Dear colleague,

In a model without read noise, the number of levels in your 25-grain FeFET follows from the write statistics and the margin you require. Here is the question as a problem, followed by its solution.

\section*{Problem}

The gate of an n-channel HfO$_2$-based FeFET covers $N=25$ grains. In the model each grain is one domain, and all grains contribute equally to the threshold voltage $V_T$. An erase leaves every grain unswitched. One write pulse then switches each grain independently with the same probability $p$, which the pulse can set anywhere from 0 to 1. With $n$ grains switched,
\begin{equation}
V_T = V_0 - W\,\frac{n}{N},
\end{equation}
where the erased threshold $V_0=1.5$ V and the memory window $W=1.2$ V are assumed values. Reading adds no noise.

Between neighbouring levels lies a read boundary, and each level's mean must stay at least $k=2$ of its own standard deviations away from it. How many levels fit? Which switching probabilities and reference voltages realise them, and how often is a level misread?

\section*{Solution}

\textbf{Write noise.} The count $n$ is a sum of $N$ independent variables, each 1 with probability $p$ and 0 otherwise, and each with variance $p(1-p)$. The switched fraction $n/N$ therefore has mean $p$ and standard deviation
\begin{equation}
\sigma(p)=\sqrt{\frac{p(1-p)}{N}} .
\end{equation}
In voltage this is $W\sigma$.

\textbf{Spacing.} Let $p_1<p_2$ be neighbouring levels. A boundary with the required margins exists if and only if
\begin{equation}
p_2-p_1 \ge k\,[\sigma(p_1)+\sigma(p_2)] .
\end{equation}
Put $p=\sin^2\theta$ with $0\le\theta\le\pi/2$, so that $\theta=\arcsin\sqrt p$ and $\sigma=\sin(2\theta)/(2\sqrt N)$. The two sides become
\begin{align}
p_2-p_1 &= \sin(\theta_1+\theta_2)\,\sin(\theta_2-\theta_1),\\
k\,[\sigma(p_1)+\sigma(p_2)] &= \frac{k}{\sqrt N}\,\sin(\theta_1+\theta_2)\,\cos(\theta_2-\theta_1).
\end{align}
Since $0<\theta_1+\theta_2<\pi$, the common sine is positive and cancels. What remains is
\begin{equation}
\theta_2-\theta_1\ \ge\ \Delta=\arctan\frac{k}{\sqrt N},
\end{equation}
the same minimum step everywhere on the $\theta$ axis.

\textbf{Number of levels.} $M$ levels have $M-1$ gaps, which must fit into a total length $\pi/2$. Equal spacing from $\theta=0$ to $\theta=\pi/2$ achieves the largest integer $M$ allowed:
\begin{equation}
M=1+\left\lfloor \frac{\pi}{2\arctan(k/\sqrt N)}\right\rfloor .
\end{equation}
For $k/\sqrt N\to0$ the arctangent tends to its argument, which gives the estimate
\begin{equation}
M\approx 1+\frac{\pi\sqrt N}{2k}.
\end{equation}

For your cell, $k/\sqrt N=0.400$ and $\Delta=0.381$ rad. Before rounding down, the full formula gives 5.13 and the estimate gives 4.93. The cell thus holds $M=5$ levels. Rounding the estimate down would lose one of them, because $\arctan x<x$ for $x>0$.

How many levels would a cell with more grains, or a different margin, hold? The plot shows the full formula before rounding down against $N$, for $k=1$, 2 and 3; the whole number at or just below a curve is the number of levels $M$. At your $N=25$, the curve for $k=1$ is at 8.96, which allows 8 levels, and the curve for $k=3$ is at 3.91, which allows only 3.

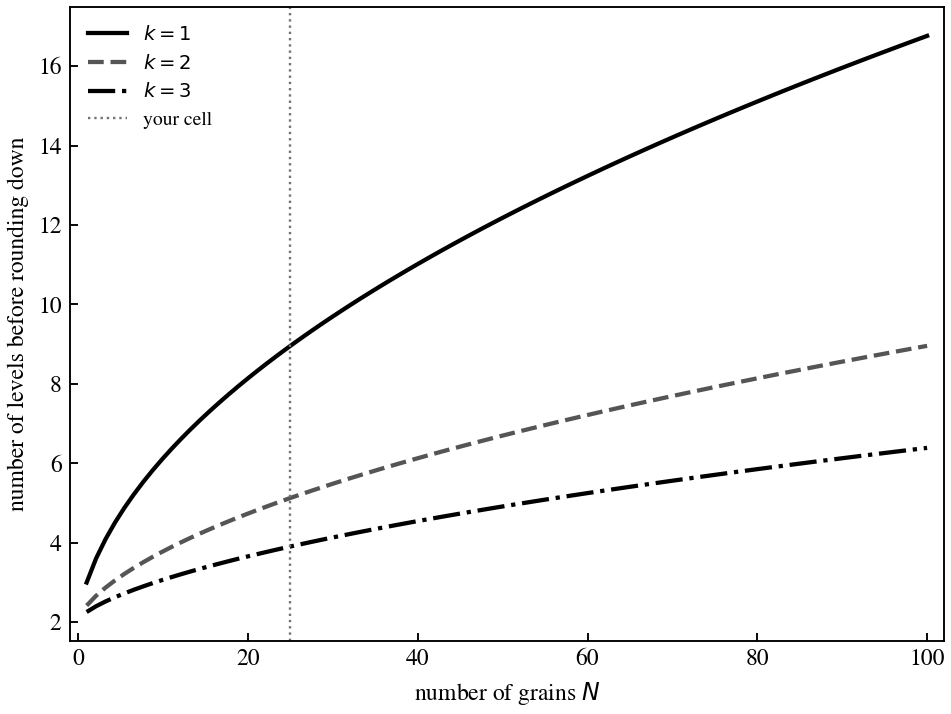

\textbf{Levels in volts.} Equal spacing means $\theta_i=i\pi/8$ with $i=0,\dots,4$. The table lists the write target $p_i$, the mean and standard deviation of $V_T$, and the counts to be read as level $i$.

\begin{center}
\begin{tabular}{ccccc}
$i$ & $p_i$ & mean $V_T$ (V) & $W\sigma$ (mV) & counts $n$\\
\hline
0 & 0 & 1.500 & 0 & 0\\
1 & 0.146 & 1.324 & 84.9 & 1 to 7\\
2 & 0.500 & 0.900 & 120.0 & 8 to 17\\
3 & 0.854 & 0.476 & 84.9 & 18 to 24\\
4 & 1 & 0.300 & 0 & 25
\end{tabular}
\end{center}

The counts follow from the margins. In units of grains, the boundary between levels 0 and 1 may lie from 0 to 0.126, and I place it above 0 so that $n=0$ reads as level 0. The boundary between levels 1 and 2 may lie from 7.20 to 7.50. The other two are mirror images under $n\to N-n$.

Because $n$ is an integer, moving a boundary within the gap between two successive counts changes no reading. You can therefore set each reference voltage midway between the two counts that it separates:
\begin{equation}
1.476\ \text{V},\quad 1.140\ \text{V},\quad 0.660\ \text{V},\quad 0.324\ \text{V}.
\end{equation}
One grain shifts $V_T$ by $W/N=48.0$ mV, so each reference is 24.0 mV from the nearest possible reading.

\textbf{Misreads.} Levels 0 and 4 have no write noise and are never misread in this model. For the others, the probability of a count outside the assigned range is
\begin{equation}
\varepsilon_i = 1-\sum_{n\in\text{range }i}\binom{N}{n}p_i^{\,n}(1-p_i)^{N-n}.
\end{equation}
This gives $\varepsilon_1=\varepsilon_3=4.1\%$ and $\varepsilon_2=4.3\%$. If all five levels are written equally often, the mean misread probability is $(2\varepsilon_1+\varepsilon_2)/5=2.5\%$ per write.

\textbf{Answer.} In this model, with $k=2$, your 25-grain cell has 5 levels, equally spaced in $\arcsin\sqrt p$, at a mean misread probability of 2.5\%.